# Effective Duffing coefficient of a shallow-arch microbeam

**Result.** For undamped free motion

$$\ddot x+\omega_0^2x+\alpha_2x^2+\alpha_3x^3=0,\qquad \omega_0>0,$$

the angular frequency at small amplitude is

$$\omega=\omega_0+\frac{3\alpha_{\rm eff}}{8\omega_0}a^2+O(a^4),\qquad \alpha_{\rm eff}=\alpha_3-\frac{10\alpha_2^2}{9\omega_0^2}.$$

Here $a$ is half the peak-to-peak travel. The quadratic term contributes a negative shift for either sign of $\alpha_2\neq0$. The net shift is positive if $\alpha_3>10\alpha_2^2/(9\omega_0^2)$ and negative if the inequality is reversed.

## Dimensional analysis

Measuring $x$ in units of $a$ and time in units of $1/\omega_0$ leaves two groups:

$$p=\frac{\alpha_2a}{\omega_0^2},\qquad s=\frac{\alpha_3a^2}{\omega_0^2},\qquad \frac{\omega}{\omega_0}=F(p,s).$$

The reflection $x\to-x$ reverses $p$ and keeps the frequency, so $F$ is even in $p$. Through order $a^2$ this leaves $F=1+c_3s+c_2p^2$, with two pure numbers to find.

## Small amplitude: the two numbers

Put $\varphi=\omega t$, $x=a\cos\varphi+a^2x_2+a^3x_3+\dots$ and $\omega^2=\omega_0^2+\sigma a^2+\dots$. Primes denote $d/d\varphi$. At order $a^2$,

$$\omega_0^2(x_2''+x_2)=-\alpha_2\cos^2\varphi,\qquad x_2=\frac{\alpha_2}{6\omega_0^2}(\cos2\varphi-3).$$

At order $a^3$,

$$\omega_0^2(x_3''+x_3)=\sigma\cos\varphi-2\alpha_2x_2\cos\varphi-\alpha_3\cos^3\varphi.$$

A periodic $x_3$ requires the $\cos\varphi$ part of the right side to vanish:

$$\sigma=\frac{3\alpha_3}{4}-\frac{5\alpha_2^2}{6\omega_0^2}.$$

The free $\cos\varphi$ term in $x_3$ is chosen to keep $a$ equal to half the travel. Since $\omega-\omega_0=\sigma a^2/(2\omega_0)$ at this order, $c_3=3/8$ and $c_2=-5/12$, which is the stated result.

## Regimes of the general equation

| Regime | Behaviour |
|---|---|
| small $\alpha_2$, or large $\omega_0$ | $\alpha_{\rm eff}\to\alpha_3$, with correction $-10\alpha_2^2/(9\omega_0^2)$ |
| small $\alpha_3$ | $\alpha_{\rm eff}\to-10\alpha_2^2/(9\omega_0^2)$, with correction $\alpha_3$ |
| small $a$ | $\omega\to\omega_0$, with correction $3\alpha_{\rm eff}a^2/(8\omega_0)$ |
| large $a$, $\alpha_3>0$ | $\omega\propto a\sqrt{\alpha_3}$, with the correction derived below |

**Large $\alpha_2$.** With $\alpha_3=0$ the potential barrier is at $x=-\omega_0^2/\alpha_2$. The other turning point at the barrier energy is $x=\omega_0^2/(2\alpha_2)$. Oscillation therefore requires $a<3\omega_0^2/(4|\alpha_2|)$, or $|p|<3/4$. Raising $|\alpha_2|$ or lowering $\omega_0$ shrinks this range of $a$.

**Large amplitude.** For $\alpha_3>0$, the shift $x=y-\alpha_2/(3\alpha_3)$ removes the quadratic term:

$$\ddot y+\beta y+\alpha_3y^3+g=0,\qquad \beta=\omega_0^2-\frac{\alpha_2^2}{3\alpha_3},$$

with $g$ constant. Reflection makes the frequency even in $g$, so $g$ enters at relative order $(g/\alpha_3a^3)^2$. The linear term enters earlier, through $b=\beta/(\alpha_3a^2)$. Energy conservation with $y=a\sin\theta$ gives, without $g$,

$$T=\frac{4\sqrt2}{a\sqrt{\alpha_3}}\int_0^{\pi/2}\frac{d\theta}{\sqrt{1+\sin^2\theta+2b}}.$$

Define $J_0=\int_0^{\pi/2}(1+\sin^2\theta)^{-1/2}d\theta$ and $J_1=\int_0^{\pi/2}(1+\sin^2\theta)^{-3/2}d\theta$. Expanding in $b$,

$$\omega=\kappa a\sqrt{\alpha_3}\left[1+\frac{J_1}{J_0}\frac{\beta}{\alpha_3a^2}+O(a^{-4})\right],\qquad \kappa=\frac{\pi}{2\sqrt2J_0}.$$

Numerically, $\kappa=$ 0.847 and $J_1/J_0=$ 0.728. The leading small- and large-amplitude laws intersect at $a_\times=\omega_0/(\kappa\sqrt{\alpha_3})$.

## The arch

Take a uniform rectangular beam of span $L$ and thickness $t$ in the bending direction, with hinged, immovable ends. Its stress-free shape is $h\sin(\pi z/L)$, and its displacement from that shape is $q\sin(\pi z/L)$. Positive $q$ increases the rise. Slopes are small, axial inertia is omitted, and the axial strain is uniform:

$$e=\frac{\pi^2}{4L^2}(2hq+q^2).$$

With Young's modulus $E$, density $\rho$, cross-section $A$ and $I=At^2/12$, the energies are

$$U=\frac{EI}{2}\int_0^L\left(\frac{\pi^2q}{L^2}\sin\frac{\pi z}{L}\right)^2dz+\frac{EAL}{2}e^2,\qquad E_{\rm kin}=\frac{\rho AL}{4}\dot q^2.$$

Lagrange's equation has the required form with $x=q$. Writing $K=\pi^4E/(\rho L^4)$,

$$\omega_0^2=K\left(\frac{t^2}{12}+\frac{h^2}{2}\right),\qquad \alpha_2=\frac{3Kh}{4},\qquad \alpha_3=\frac K4.$$

Substitution gives

$$\boxed{\alpha_{\rm eff}=\frac K4\,\frac{t^2-24h^2}{t^2+6h^2}},\qquad
\frac{\omega-\omega_0}{\omega_0}=\frac98\,\frac{a^2(t^2-24h^2)}{(t^2+6h^2)^2}+O(a^4).$$

The fractional shift contains neither $E$, $\rho$ nor $L$. Scaling all lengths together leaves it unchanged, while $\omega_0$ scales as the inverse length.

### Limits in the rise

| | $h\ll t$ | $h\gg t$ |
|---|---|---|
| $\alpha_{\rm eff}/K$ | $\frac14-15h^2/(2t^2)$ | $-1+5t^2/(24h^2)$ |
| fractional shift | $\frac{9a^2}{8t^2}\left(1-(6h/t)^2\right)$ | $-\frac{3a^2}{4h^2}\left(1-3t^2/(8h^2)\right)$ |

The same table gives the thick and thin limits at fixed $h$. The fractional shifts also require $a$ small enough for the order-$a^2$ expansion.

### Crossovers

For $t=$ 2 µm:

| Change | Rise | Value (µm) |
|---|---|---|
| hardening to softening | $h_0=t/(2\sqrt6)$ | 0.408 |
| equal bending and stretching parts of $\omega_0^2$ | $t/\sqrt6$ | 0.816 |
| strongest fractional softening at fixed $a$ and $t$ | $t/2$ | 1 |
| second potential well appears above | $t\sqrt{4/3}$ | 2.31 |

Near the sign change, $\alpha_{\rm eff}/K\approx-2(h-h_0)/(5h_0)$. At $h=h_0$ the order-$a^2$ shift vanishes.

The third row follows by setting the derivative of the fractional shift with respect to $h^2$ to zero. Its value there is $-9a^2/(10t^2)$.

As the rise increases, the fractional shift falls through zero at $h_0$, is most negative at $h=t/2$, and then returns towards zero from below. The curve is the order-$a^2$ formula against $h$, with $t=$ 2 µm and $a=$ 0.1 µm held fixed.

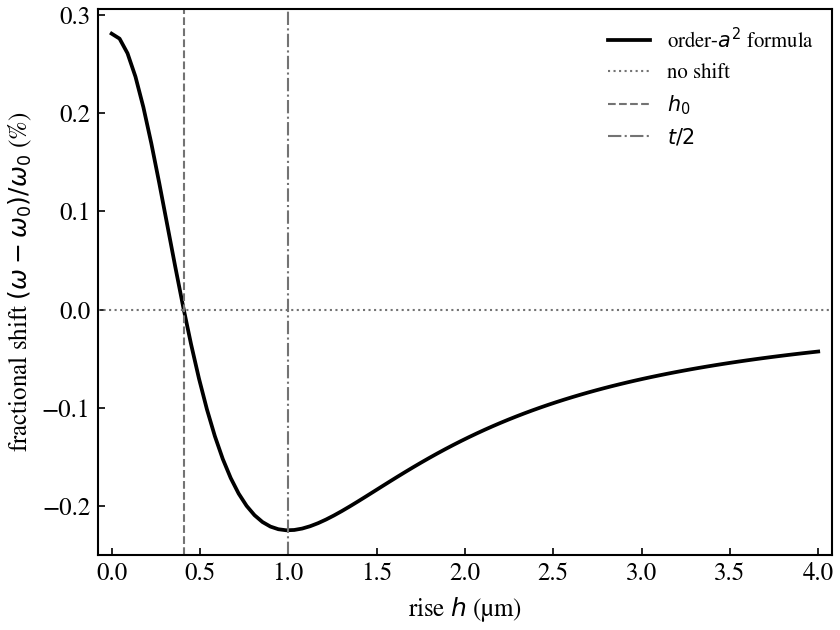

For the fourth row, put $Y=h+q$. Equilibria satisfy

$$(Y-h)(Y^2+hY+t^2/3)=0,$$

and the quadratic factor has two distinct real roots for $h>t\sqrt{4/3}$.

## Numbers for silicon

Let the beam lie along a cube axis and carry uniaxial stress. Vanishing transverse stress gives

$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) yield $E=$ 130 GPa. The model uses an assumed density of 2300 kg/m³, a span of 200 µm and an amplitude of 0.1 µm. The frequencies below are those of this model.

| $h$ (µm) | $\omega_0/2\pi$ (kHz) | $\alpha_{\rm eff}/K$ | fractional shift (%) |
|---|---|---|---|
| 0.1 | 172 | 0.232 | 0.257 |
| 1 | 270 | −0.500 | −0.225 |
| 4 | 852 | −0.950 | −0.0428 |

The largest initial slope in the table, $\pi h/L$, is 0.0628. The highest arch has two wells. Its barrier lies 4.37 µm from the rest position, farther than the chosen amplitude, so the tabulated oscillation stays in its original well.

For $h=$ 1 µm, direct integration of the period from energy conservation gives a shift of −0.225 %, against −0.225 % from the order-$a^2$ formula. The amplitude crossover for this arch is

$$a_\times=\frac1\kappa\sqrt{\frac{t^2+6h^2}{3}},$$

which equals 2.15 µm.